\section*{Statement and model}

\paragraph{The claim.}
A gated electron channel of length $L$ is driven at its source with amplitude $U_a$ and angular frequency $\omega$, and its drain is open. Let $\sigma$ be the sheet conductivity, $V_g$ the gate bias and $\tau$ the momentum relaxation time. If $\omega\tau\ll1$ and $L$ is much larger than the penetration depth of the ac signal, the rectified voltage is, to second order in $U_a$,
\begin{equation}\label{law}
\delta U=\frac{U_a^2}{4}\,\frac{d\ln\sigma}{dV_g}.
\end{equation}

\paragraph{Which voltage is meant.}
The source is at $x=0$ and the drain at $x=L$. With $q$ the elementary charge, let $V(x,t)$ be the electrochemical potential of the electrons divided by $-q$, measured from the mean source potential. The gate is held at $V_g$, and $U=V_g-V$ is the local gate-to-channel voltage. Angle brackets denote the average over one period. We define $\delta U=\langle U(L,t)\rangle-V_g$, so the dc potential of the drain relative to the source is $-\delta U$.

\paragraph{What the channel obeys.}
The channel is uniform and the gate does not leak. The electron charge per area, $-\rho$, and the conductivity $\sigma$ are taken to be smooth functions of the local $U$ and of nothing else (gradual-channel premise), with $\sigma>0$ and $C=d\rho/dU>0$. The premise $\omega\tau\ll1$ replaces the Drude factor $1/(1+i\omega\tau)$ by $1$. Since $V$ is an electrochemical potential, the current per width $j=-\sigma\,\partial_xV$ contains both drift and diffusion. With charge conservation,
\begin{equation}\label{model}
j=\sigma(U)\,\partial_xU,\qquad \partial_t\rho(U)=\partial_xj .
\end{equation}
The driven source and the open drain impose
\begin{equation}\label{bc}
U(0,t)=V_g+U_a\cos\omega t,\qquad j(L,t)=0 .
\end{equation}
We seek the steady state with the period of the drive. A subscript $0$ on $\sigma$ or $C$ marks the value at $V_g$, and a subscript $1$ the derivative with respect to $U$ there. A prime means $d/dx$.

\section*{First route: expansion in the amplitude}

\paragraph{Where the penetration depth comes from.}
Write $U=V_g+u_1+u_2+\dots$, with $u_n$ of order $U_a^n$. At first order, \eqref{model} is the diffusion equation $C_0\,\partial_tu_1=\sigma_0\,\partial_x^2u_1$. Putting $u_1=\mathrm{Re}\,[A(x)e^{i\omega t}]$ gives $A''=\kappa^2A$ with $\kappa^2=i\omega C_0/\sigma_0$. The solution with $A(0)=U_a$ and $A'(L)=0$ is
\begin{equation}\label{wave}
A=U_a\,\frac{\cosh\kappa(L-x)}{\cosh\kappa L},\qquad
\kappa=\frac{1+i}{\ell},\qquad
\ell=\sqrt{\frac{2\sigma_0}{\omega C_0}} .
\end{equation}
For $L\to\infty$ the amplitude falls as $e^{-x/\ell}$, which defines the penetration depth $\ell$. Set $s=(L-x)/\ell$ and $\lambda=L/\ell$. The identity $|\cosh(1+i)s|^2=(\cosh2s+\cos2s)/2$ yields
\begin{equation}\label{amp}
|A|^2=U_a^2\,\frac{\cosh2s+\cos2s}{\cosh2\lambda+\cos2\lambda}.
\end{equation}

\paragraph{Why a nonlinear capacitance does not rectify.}
At second order,
\begin{equation}\label{second}
\partial_t\Big(C_0u_2+\tfrac12C_1u_1^2\Big)=\partial_xj_2,\qquad
j_2=\sigma_0\,\partial_xu_2+\sigma_1u_1\,\partial_xu_1 .
\end{equation}
The coefficient $C_1$ stands under the time derivative of a periodic function and disappears on averaging. Hence $\langle j_2\rangle$ is independent of $x$, and the open drain makes it zero.

\paragraph{Where the dc current is generated.}
The last term of $j_2$ is the product of the conductivity modulation and the ac field. Two harmonic quantities with complex amplitudes $A$ and $A'$ have the mean product $\frac12\mathrm{Re}(A^*A')=\frac14(|A|^2)'$. By \eqref{amp}, this mixing current averages to
\begin{equation}\label{mix}
j_{\rm mix}=\sigma_1\langle u_1\partial_xu_1\rangle
=-\frac{\sigma_1U_a^2}{2\ell}\,
\frac{\sinh2s-\sin2s}{\cosh2\lambda+\cos2\lambda}.
\end{equation}
In a long channel it decays from the source as $e^{-2x/\ell}$. For $\sigma_1>0$ it is negative, because $\sinh2s>\sin2s$ for $s>0$. Electrons are thus pushed toward the drain, which charges negatively.

\paragraph{Adding up the voltage.}
An ohmic current cancels the mixing current at each point: $\sigma_0\langle u_2\rangle'=-j_{\rm mix}$. Integrate from the source, where $u_2=0$, using $dx=-\ell\,ds$ and
\begin{equation}
\int_0^\lambda(\sinh2s-\sin2s)\,ds=\tfrac12(\cosh2\lambda+\cos2\lambda-2).
\end{equation}
The result is
\begin{equation}\label{finite}
\delta U=\frac{U_a^2}{4}\,\frac{\sigma_1}{\sigma_0}\,F(\lambda),\qquad
F(\lambda)=1-\frac{2}{\cosh2\lambda+\cos2\lambda}.
\end{equation}
Reversing the sign of $U_a$ amounts to a shift by half a period, so the next term is of order $U_a^4$. For $\lambda\gg1$ we have $F\simeq1-4e^{-2\lambda}$, and \eqref{finite} becomes \eqref{law}. The frequency enters through $\lambda$ and drops out in this limit, which is the meaning of ``broadband''. For $\lambda\ll1$ the response is suppressed by $F\simeq\frac23\lambda^4$.

\section*{Second route: a conserved average}

\paragraph{The current is a gradient.}
This route makes no expansion of the field and does not solve for the wave. Introduce the Kirchhoff transform
\begin{equation}\label{phi}
\Phi(U)=\int_{V_g}^{U}\sigma(W)\,dW,
\end{equation}
which is invertible because $\sigma>0$. Equations \eqref{model} become $j=\partial_x\Phi$ and $\partial_t\rho=\partial_x^2\Phi$. Averaging gives $\langle\Phi\rangle''=0$, and the open drain gives $\langle\Phi\rangle'=0$ at $L$. Therefore
\begin{equation}\label{cons}
\langle\Phi(U(L,t))\rangle=\langle\Phi(V_g+U_a\cos\omega t)\rangle .
\end{equation}
The right side is known. To extract $\delta U$ from the left side, we must show that the oscillation at the drain dies out as $L$ grows.

\paragraph{The oscillation decreases along the channel.}
Let $\psi=\Phi-\langle\Phi\rangle$ and $S(x)=\langle\psi^2\rangle$. Then $\partial_x\psi=j$ and $S''=2\langle j^2\rangle+2\langle\psi\,\partial_t\rho\rangle$. Both $\psi$ and $\rho$ are functions of $U$, so $\psi\,\partial_t\rho$ is a total time derivative with zero mean. Thus $S''=2\langle j^2\rangle\ge0$. Since $S'(L)=0$, the variance $S$ does not increase with $x$, and integration by parts gives
\begin{equation}\label{moment}
2\int_0^Lx\,\langle j^2\rangle\,dx=S(0)-S(L)\le S(0).
\end{equation}

\paragraph{It vanishes at a distant drain.}
By the maximum principle for diffusion equations, the periodic $U$ stays within the source swing $V_g\pm U_a$. Let $D_m$ be the largest value of $\sigma/C$ on that interval. Because $\langle j\rangle=0$, there is a periodic $Q$ of zero mean with $\partial_tQ=j$. It satisfies $\partial_xQ=\rho-\langle\rho\rangle$, $Q(L,t)=0$ and $\langle jQ\rangle=0$. Consequently
\begin{equation}\label{cov}
\langle\psi Q\rangle'=\big\langle\psi\,(\rho-\langle\rho\rangle)\big\rangle\ge\frac{S}{D_m}.
\end{equation}
The inequality holds because $\rho-\Phi/D_m$ is a nondecreasing function of $\Phi$, so that its covariance with $\Phi$ is nonnegative. Integrate \eqref{cov} from $x$ to $L$. Then apply the Cauchy--Schwarz inequality and Wirtinger's inequality $\langle Q^2\rangle\le\langle j^2\rangle/\omega^2$, valid for periodic $Q$ of zero mean:
\begin{equation}
\frac{(L-x)\,S(L)}{D_m}\le-\langle\psi Q\rangle\le\frac{\sqrt{S(0)\,\langle j^2\rangle}}{\omega}.
\end{equation}
This bounds $\langle j^2\rangle$ from below. Inserting the bound in \eqref{moment}, with $2\int_0^Lx(L-x)^2dx=L^4/6$, gives
\begin{equation}\label{bound}
\frac{S(L)}{S(0)}\le\sqrt{\frac32}\,\Big(\frac{\ell_m}{L}\Big)^2,\qquad
\ell_m=\sqrt{\frac{2D_m}{\omega}} .
\end{equation}

\paragraph{Where the factor of one quarter comes from.}
For $L/\ell_m\to\infty$ the drain value of $U$ tends in mean square to the constant $V_g+\delta U$, and \eqref{cons} becomes
\begin{equation}\label{implicit}
\Phi(V_g+\delta U)=\langle\Phi(V_g+U_a\cos\omega t)\rangle .
\end{equation}
Now use $\Phi(V_g+u)=\sigma_0u+\frac12\sigma_1u^2+\dots$. Odd powers of the cosine average to zero and $\langle\cos^2\omega t\rangle=\frac12$, so $\sigma_0\,\delta U=\frac14\sigma_1U_a^2+O(U_a^4)$. This is \eqref{law} again. One factor $\frac12$ comes from the Taylor series and the other from the time average.

\section*{The two conductivity laws}

\paragraph{Above threshold.}
Take constant $C$ and constant mobility $\mu$, so that $\sigma=\mu C(U-V_{\rm th})$ above the threshold $V_{\rm th}$, and put $U_0=V_g-V_{\rm th}$. Then $d\ln\sigma/dV_g=1/U_0$ and $\ell=\sqrt{2\mu U_0/\omega}$. Up to a constant, $\Phi=\frac12\mu C(U-V_{\rm th})^2$. For $U_a<U_0$, which keeps $\sigma$ positive, \eqref{implicit} gives
\begin{equation}\label{above}
\delta U=\sqrt{U_0^2+\tfrac12U_a^2}-U_0
=\frac{U_a^2}{4U_0}\Big(1-\frac{U_a^2}{8U_0^2}+\dots\Big).
\end{equation}

\paragraph{Below threshold.}
Take $\sigma\propto e^{U/U_T}$ over the whole swing, with $U_T=\eta k_BT/q$, ideality factor $\eta$, Boltzmann constant $k_B$ and temperature $T$. Then $d\ln\sigma/dV_g=1/U_T$, and $\Phi=U_T\sigma$ up to a constant. The mean of $e^{z\cos\omega t}$ is the modified Bessel function $I_0(z)$, so
\begin{equation}\label{below}
\delta U=U_T\ln I_0\!\Big(\frac{U_a}{U_T}\Big)
=\frac{qU_a^2}{4\eta k_BT}\Big(1-\frac{U_a^2}{16U_T^2}+\dots\Big).
\end{equation}

\paragraph{A model AlGaN/GaN detector above threshold.}
Assume a barrier of thickness $d=$ 20 nm and relative permittivity $\varepsilon_b=$ 9, with the electron sheet a fixed distance $z_c=$ 2 nm inside the GaN. Assume also a mobility of 1000 cm$^2$/(V\,s) and an effective mass $m^*$ of 0.2 electron masses. The results below belong to this model. With the compiled static permittivity of GaN along the $c$ axis, $\varepsilon_{\rm GaN}=$ 10.4 (Ioffe Institute), the series capacitance $C=\varepsilon_0/(d/\varepsilon_b+z_c/\varepsilon_{\rm GaN})$ gives a sheet density $CU_0/q$ of 2.29 × 10¹² cm$^{-2}$ at $U_0=$ 1 V.

Let $L=$ 2000 nm, $U_a=$ 50 mV and $\omega/2\pi=$ 100 GHz. With $\tau=m^*\mu/q$ we have $\omega\tau=$ 0.0714. The last three columns list $\delta U$ in mV.

\begin{center}
\begin{tabular}{ccccc}
$U_0$ (V) & $\ell$ (nm) & law \eqref{law} & finite length \eqref{finite} & finite amplitude \eqref{above}\\
\hline
0.25 & 282 & 2.500 & 2.500 & 2.488\\
1 & 564 & 0.6250 & 0.6229 & 0.6248\\
2 & 798 & 0.3125 & 0.3042 & 0.3125
\end{tabular}
\end{center}

In each row $\ell$ exceeds ten times the gate-to-channel distance $d+z_c$. The amplitude correction is the larger of the two in the first row and the length correction in the last: raising $U_0$ lowers $U_a/U_0$ but lengthens $\ell$.

To follow this trade-off continuously, the finite-length result \eqref{finite} and the finite-amplitude result \eqref{above} are plotted against $U_0$ as percentages of the law \eqref{law}, at fixed $L=$ 2000 nm, $U_a=$ 50 mV, $\omega/2\pi=$ 100 GHz and $\mu=$ 1000 cm$^2$/(V\,s). Both lie below the law: the amplitude curve falls away at low bias, where $U_a/U_0$ grows, and the length curve at high bias, where the ac signal reaches the drain. The law holds best near their crossing, between $U_0=$ 0.25 V and 1 V, where both corrections are small.

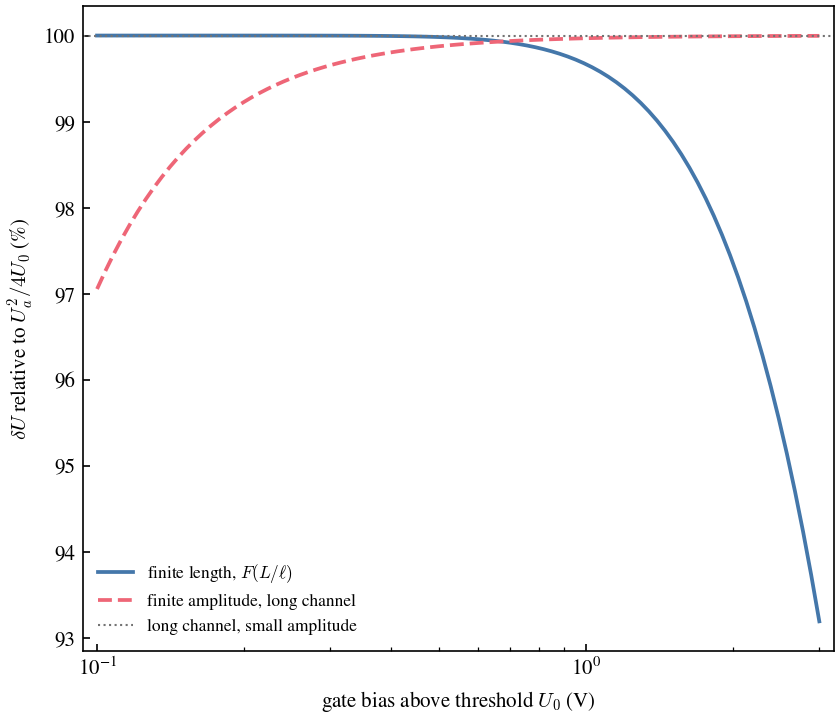

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes rest on \eqref{model} and \eqref{bc}: a uniform channel, charge and conductivity fixed by the local $U$, $\omega\tau\ll1$, no gate leakage, a sinusoidal voltage prescribed at the source end of the channel, and neither dc nor ac current at the drain. Both describe the periodic steady state.

\paragraph{The first route.}
It assumes from the start that $U$ can be expanded in $U_a$, with $|\sigma_1|U_a\ll\sigma_0$ and $|C_1|U_a\ll C_0$. It needs $\sigma_0$, $\sigma_1$ and $C_0$ at the bias point and allows any length. It yields the spatial distribution \eqref{mix} and the length factor $F$. The condition $L\gg\ell$ enters in the last step.

\paragraph{The second route.}
It assumes that $\sigma$ and $C$ are positive throughout the swing and that $L\gg\ell_m$. It needs $\sigma$ over that whole interval, while $C$ enters through $\ell_m$ in the bound \eqref{bound}. It yields the finite-amplitude relation \eqref{implicit}. Small amplitude enters in the last step, as $U_a\ll U_0$ in \eqref{above} or $U_a\ll\eta k_BT/q$ in \eqref{below}. Since $\ell_m\to\ell$ as $U_a\to0$, the two routes take the limits of small amplitude and long channel in opposite orders, and both arrive at \eqref{law}.